CLASS MULTIPLICATION CONSTANTS: COMMENTS IN THE MARGIN

The statement under comment. G is a finite group of order g. Its conjugacy classes are C_1 = {E}, C_2, …, C_r, and C_i has h_i elements. The class that holds the inverses of the elements of C_i is written C_i′. The class sum K_i is the sum of all x in C_i. It lives in the group algebra, the space of formal sums of group elements with complex coefficients, in which the group elements are linearly independent. In a product xy, y acts first. Then:

(a) s K_i = K_i s for every s in G;
(b) K_i K_j = Σ_k c_ijk K_k, with non-negative integers c_ijk;
(c) c_ijk = c_jik;
(d) h_i h_j = Σ_k c_ijk h_k;
(e) c_ij1 = h_i if j = i′, and c_ij1 = 0 otherwise.

COMMENT 1, on "for every s in G"

The single elements of a class need not commute with s. What commutes is their sum, and the reason is a reshuffling of terms.

Problem 1. Prove (a). Prove also the converse: an element of the group algebra that commutes with every s in G is a linear combination of class sums.

Solution. Fix s and consider the map x → s x s⁻¹ on C_i. It leads from C_i into C_i, by the definition of a class. It is one-to-one, because s x s⁻¹ = s y s⁻¹ gives x = y after multiplication by s⁻¹ from the left and s from the right. A one-to-one map of a finite set into itself is a permutation of the set. So s K_i s⁻¹ contains the same terms as K_i in another order, and s K_i s⁻¹ = K_i. Multiplication by s from the right gives (a).

For the converse let A = Σ_x a(x) x commute with every s. Then A = s A s⁻¹ = Σ_x a(x) s x s⁻¹. The coefficient of s x s⁻¹ is a(s x s⁻¹) on the left and a(x) on the right. Since group elements are linearly independent, the two are equal. Hence a(x) has one value a_k on each class C_k, and A = Σ_k a_k K_k.

COMMENT 2, on "with non-negative integers"

The converse in Problem 1 is what makes the product close. It leaves open what the coefficients count.

Problem 2. Prove (b) and give c_ijk as a number of pairs.

Solution. By (a), s K_i K_j = K_i s K_j = K_i K_j s. The product therefore commutes with every s, and by Problem 1 it is a combination Σ_k c_ijk K_k. The class sums have no group element in common, so they are linearly independent and the coefficients are unique.

To read off c_ijk, pick one element z of C_k. On the right its coefficient is c_ijk. On the left K_i K_j is the sum of xy over all x in C_i and y in C_j, and z occurs once for each pair with xy = z. Therefore

c_ijk = number of pairs (x, y), x in C_i, y in C_j, with xy = z, for one fixed z in C_k.

This is a non-negative integer, and it is the same for each z in C_k. The number of pairs whose product lies anywhere in C_k is larger by the factor h_k, namely h_k c_ijk.

A second form is handy for counting. Once z and x are fixed, y is forced to be x⁻¹z. So c_ijk is the number of x in C_i for which x⁻¹z lies in C_j.

COMMENT 3, on "c_ijk = c_jik"

The group may be non-commutative, and still the first two indices can be exchanged.

Problem 3. Prove (c) from the algebra, and again by matching pairs.

Solution. By (a), K_i commutes with each y in C_j, hence with their sum K_j. From K_i K_j = K_j K_i and the uniqueness of the coefficients, c_ijk = c_jik.

For the matching, take a pair (x, y) from C_i × C_j with xy = z and send it to (y, y⁻¹xy). The second member is a conjugate of x, so the new pair belongs to C_j × C_i. Its product is y y⁻¹xy = xy = z. The step is undone by sending (y, w) to (y w y⁻¹, y). The two sets of pairs are thus equally large. The exchange of factors costs a conjugation, and a class does not notice a conjugation.

COMMENT 4, on the sum rule and on the identity

Problem 4. Prove (d) and (e).

Solution. There are h_i h_j pairs (x, y) in C_i × C_j. Each has a product in one class C_k, and by Problem 2 the class C_k receives h_k c_ijk of them. Adding over k gives (d).

For (e), first check that the inverses of C_i do form a class. From (s x s⁻¹)⁻¹ = s x⁻¹ s⁻¹, inversion carries conjugate elements to conjugate elements, so it maps C_i into one class. Applied to that class it leads back, so the map is onto and h_i′ = h_i. Now take z = E in Problem 2. The condition xy = E means y = x⁻¹, which lies in C_i′. If j = i′, each of the h_i elements x gives one pair. If j ≠ i′, there is no pair.

COMMENT 5, on the prime in "j = i′"

In a group where each class holds its own inverses the prime can be dropped unnoticed. The following group shows that it matters.

Problem 5. In the ideal diamond lattice, taken here as a model semiconductor crystal, each site has four bonds that point to the corners of a regular tetrahedron. The proper rotations of this tetrahedron form the group T. Find its class multiplication constants.

Solution. A rotation in T is fixed by the bond to which it carries bond 1 and by one of three turns about that bond, so T has 12 elements. They are E, three half-turns about mutually perpendicular axes, and eight rotations by ±2π/3 about the bonds. The set V of E and the half-turns is a subgroup, since two different half-turns of this kind multiply to the third. It is normal, since a conjugate of a half-turn is a half-turn.

Let a be the rotation by 2π/3 about bond 1, seen from outside as counterclockwise. For v in V,

v a v⁻¹ = a (a⁻¹ v a) v⁻¹,

which lies in the coset aV. The four elements v carry bond 1 to the four different bonds, so the four conjugates are different and fill aV. Every s in T can be written s = v aᵐ, and s a s⁻¹ = v a v⁻¹. The class of a is therefore aV. In the same way the class of a² = a⁻¹ is a²V. These two classes are inverse to each other and different. The half-turns form one class, because a permutes their axes cyclically.

Let S = E + K_d be the sum over V, with K_d the sum of the half-turns. Then S² = 4S, aS = Sa, K_a = aS and K_b = a²S, where K_b belongs to the class of a⁻¹. With a³ = E:

K_a K_a = a²S² = 4 K_b
K_a K_b = a³S² = 4 E + 4 K_d
K_b K_b = a⁴S² = 4 K_a
K_a K_d = aS(S − E) = 3 K_a
K_b K_d = a²S(S − E) = 3 K_b
K_d K_d = (S − E)² = 2S + E = 3 E + 2 K_d

The identity is absent from K_a K_a and appears h_a = 4 times in K_a K_b, as (e) demands with a′ = b.

COMMENT 6, on the third index

The rule (c) exchanges i and j. The index k also takes part in a symmetry, once it is given its class size and its prime.

Problem 6. Let N_ijk be the number of triples (x, y, z) in C_i × C_j × C_k with xyz = E. Show that N_ijk = h_k c_ijk′ and that N_ijk is unchanged by every permutation of its indices.

Solution. Fix z. Then xyz = E means xy = z⁻¹, and z⁻¹ lies in C_k′. By Problem 2 there are c_ijk′ pairs (x, y). Each of the h_k elements z gives that many, which proves the first claim.

If xyz = E, multiplication by x⁻¹ from the left and x from the right gives yzx = E. Hence N_ijk = N_jki. From (c), N_ijk = N_jik. A cyclic shift and one exchange generate all permutations of three indices, which proves the second claim.

The group T shows the role of the prime: N_aaa = h_a c_aab = 16, whereas c_aaa = 0. If every class holds its own inverses, the prime may be dropped and

c_ijk = N_ijk / h_k.

One symmetric set of numbers then gives all constants, and (d) becomes Σ_k N_ijk = h_i h_j.

COMMENT 7, on finding the class of a product

To use Problem 2 for rotations one needs the angle of x⁻¹z. Its axis is not needed if the angle alone identifies the class.

Problem 7. Let x be the rotation by α about the unit vector m, and z the rotation by β about the unit vector n. Find the angle γ of x⁻¹z, taken between 0 and π.

Solution. Represent the rotation by α about m by the spin matrix U = cos(α/2) − i sin(α/2) m·σ, where σ stands for the three Pauli matrices. This matrix is determined by the rotation up to its sign. Products of rotations go over into products of spin matrices, again up to sign. For x⁻¹z the product is

[cos(α/2) + i sin(α/2) m·σ] [cos(β/2) − i sin(β/2) n·σ].

With (m·σ)(n·σ) = m·n + i (m×n)·σ and the zero trace of the Pauli matrices, half the trace is cos(α/2) cos(β/2) + sin(α/2) sin(β/2) m·n. For a rotation by γ half the trace is ± cos(γ/2). Since cos(γ/2) ≥ 0 for γ between 0 and π,

cos(γ/2) = | cos(α/2) cos(β/2) + sin(α/2) sin(β/2) m·n |.

The modulus removes the sign by which the double group differs from the group of rotations.

COMMENT 8, on the classes of the icosahedral group

The molecule C60 is modelled as a rigid truncated icosahedron: on each edge of a regular icosahedron sit two atoms, at equal distances from the two ends and short of the middle. The group I consists of the proper rotations of this figure, which are those of the icosahedron.

Problem 8. Find the classes of I and the angles between the axes that the count will need.

Solution. The icosahedron has 12 vertices, 20 faces and 30 edges. A rotation is fixed by the vertex to which it carries a chosen vertex and by one of five turns there, so g = 60.

If s carries the axis m to sm, then s x s⁻¹ is the rotation by the same angle about sm. By regularity I carries each vertex to each other one, and likewise for faces and edges. A rotation by −α about m is one by α about −m, and the figure contains the opposite of each vertex and face. So rotations by equal angles about axes of one kind are conjugate:

P: rotations by 2π/5 about vertices, h_P = 12
Q: rotations by 4π/5 about vertices, h_Q = 12
R: rotations by 2π/3 about face centres, h_R = 20
D: half-turns about edge midpoints, h_D = 15

Together with E these are 60 elements, so the list is complete. Conjugation preserves the angle, so the five classes are distinct, and the angle identifies the class. An inverse has the same angle, so each class holds its own inverses.

Let φ = (1 + √5)/2, so that φ² = φ + 1. The values of cos(γ/2) are 1 for E, φ/2 for P, (φ − 1)/2 for Q, 1/2 for R and 0 for D.

Vertex axes. Place the vertices at (0, ±1, ±φ) and the cyclic permutations of these. The scalar products of (0, 1, φ) with all vertices are φ + 2 once, φ five times, −φ five times and −(φ + 2) once. Since φ√5 = φ(2φ − 1) = φ + 2, the unit vectors have

m·n = 1 (once), 1/√5 (five times), −1/√5 (five times), −1 (once).

Half-turn axes. The edge from (0, 1, φ) to (0, −1, φ) has its midpoint on the third coordinate axis. The edge from (0, 1, φ) to (1, φ, 0) has its midpoint along (1, φ + 1, φ), which is parallel to the unit vector (φ − 1, φ, 1)/2. Sign changes and cyclic permutations of coordinates preserve the vertex set. They produce the three coordinate axes and 12 further axes, which makes 15 and exhausts the edges. Relative to the third coordinate axis, |m·n| is 1 once, 0 twice, and 1/2, φ/2 and (φ − 1)/2 four times each.

COMMENT 9, on the constants of I

Four short counts and the sum rule suffice for the whole table.

Problem 9. Find all class multiplication constants of I.

Solution. Fix z, let x run through its class, and find the class of y = x⁻¹z from Problem 7. In the first three counts m·n takes the values 1, 1/√5, −1/√5, −1 in this order, with multiplicities 1, 5, 5, 1. The half-angles are π/5 for P and 2π/5 for Q.

z in P, x in P: cos(γ/2) = 1, φ/2, 1/2, (φ − 1)/2. So y lies in E, P, R, Q.
z in P, x in Q: cos(γ/2) = φ/2, 1/2, 0, (φ − 1)/2. So y lies in P, R, D, Q.
z in Q, x in Q: cos(γ/2) = 1, 1/2, (φ − 1)/2, φ/2. So y lies in E, R, Q, P.

With z and x both in P, the angle γ of y = x⁻¹z falls steadily as m·n grows, whereas in the other two counts it first rises to a half-turn and then falls. The curves show γ against m·n, with the rotation angles of x and z held at the values of their classes. The points mark the scalar products that occur between vertex axes, and there γ takes only the values 0°, 72°, 120°, 144° and 180°, which belong to E, P, R, Q and D in this order.

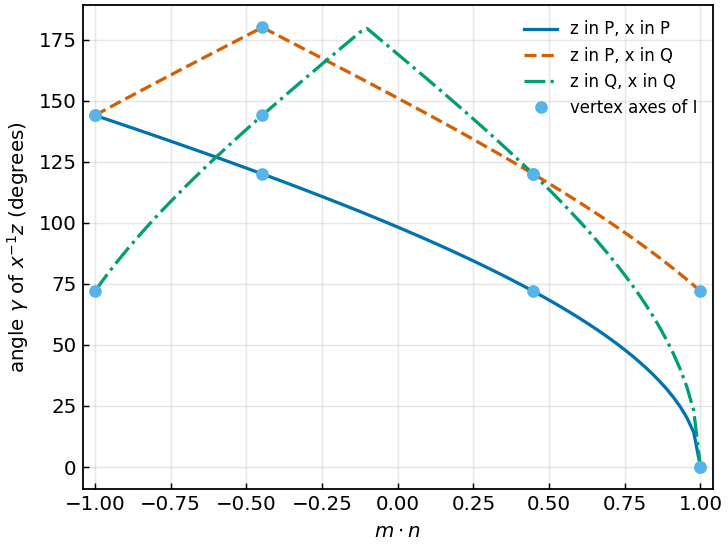

For two half-turns the formula reduces to cos(γ/2) = |m·n|.

z in D, x in D: y lies in E once, in D twice, and in each of R, P, Q four times.

Multiplication by the size of the class of z turns these counts into the symmetric numbers of Problem 6:

N_PPP = N_PPR = N_PQR = N_PQD = N_QQQ = N_QQR = 60
N_PPQ = N_PQQ = 12
N_PPD = N_QQD = 0
N_PDD = N_QDD = N_RDD = 60
N_DDD = 30

Six numbers are missing. Each follows from one sum rule, taken in this order:

N_PRD = h_P h_D − N_PPD − N_PQD − N_PDD = 60
N_QRD = h_Q h_D − N_PQD − N_QQD − N_QDD = 60
N_RRD = h_R h_D − N_PRD − N_QRD − N_RDD = 120
N_PRR = h_P h_R − N_PPR − N_PQR − N_PRD = 60
N_QRR = h_Q h_R − N_PQR − N_QQR − N_QRD = 60
N_RRR = h_R h_R − h_R − N_PRR − N_QRR − N_RRD = 140

In the last line the single h_R is the contribution of the identity, by (e). Division by h_k gives the table:

K_P K_P = 12 E + 5 K_P + 1 K_Q + 3 K_R
K_P K_Q = 1 K_P + 1 K_Q + 3 K_R + 4 K_D
K_P K_R = 5 K_P + 5 K_Q + 3 K_R + 4 K_D
K_P K_D = 5 K_Q + 3 K_R + 4 K_D
K_Q K_Q = 12 E + 1 K_P + 5 K_Q + 3 K_R
K_Q K_R = 5 K_P + 5 K_Q + 3 K_R + 4 K_D
K_Q K_D = 5 K_P + 3 K_R + 4 K_D
K_R K_R = 20 E + 5 K_P + 5 K_Q + 7 K_R + 8 K_D
K_R K_D = 5 K_P + 5 K_Q + 6 K_R + 4 K_D
K_D K_D = 15 E + 5 K_P + 5 K_Q + 3 K_R + 2 K_D

Products with K_1 = E leave a class sum unchanged, and the remaining products follow from (c).

COMMENT 10, on what the constants count in C60

Problem 10. Choose one atom o of the C60 model. Apply first a rotation y from C_j, then a rotation x from C_i. In how many ways does o arrive at a given atom? Evaluate the answer for two half-turns.

Solution. Each atom belongs to one directed edge of the icosahedron: the edge on which it sits, directed away from the nearer end. A rotation that keeps a directed edge fixes both its ends. These two vertices are not on one line with the centre, so the rotation is E. The 60 rotations therefore carry o to 60 different atoms. That is the number of directed edges, so every atom is reached once. An atom can thus be named by the one rotation z that brings o to it.

The pair (x, y) brings o to the atom z o when xy = z. For z in C_k there are c_ijk such pairs. For two half-turns the last line of the table gives:

back to o: 15 ways
to an atom with z in P: 5 ways
to an atom with z in Q: 5 ways
to an atom with z in R: 3 ways
to an atom with z in D: 2 ways

Weighted with the numbers of atoms h_k, these add up to h_D h_D = 225 pairs, as (d) requires. The zero in the first line of the table also has a meaning here: two successive rotations by 2π/5 about vertex axes cannot bring o to an atom that a single half-turn reaches.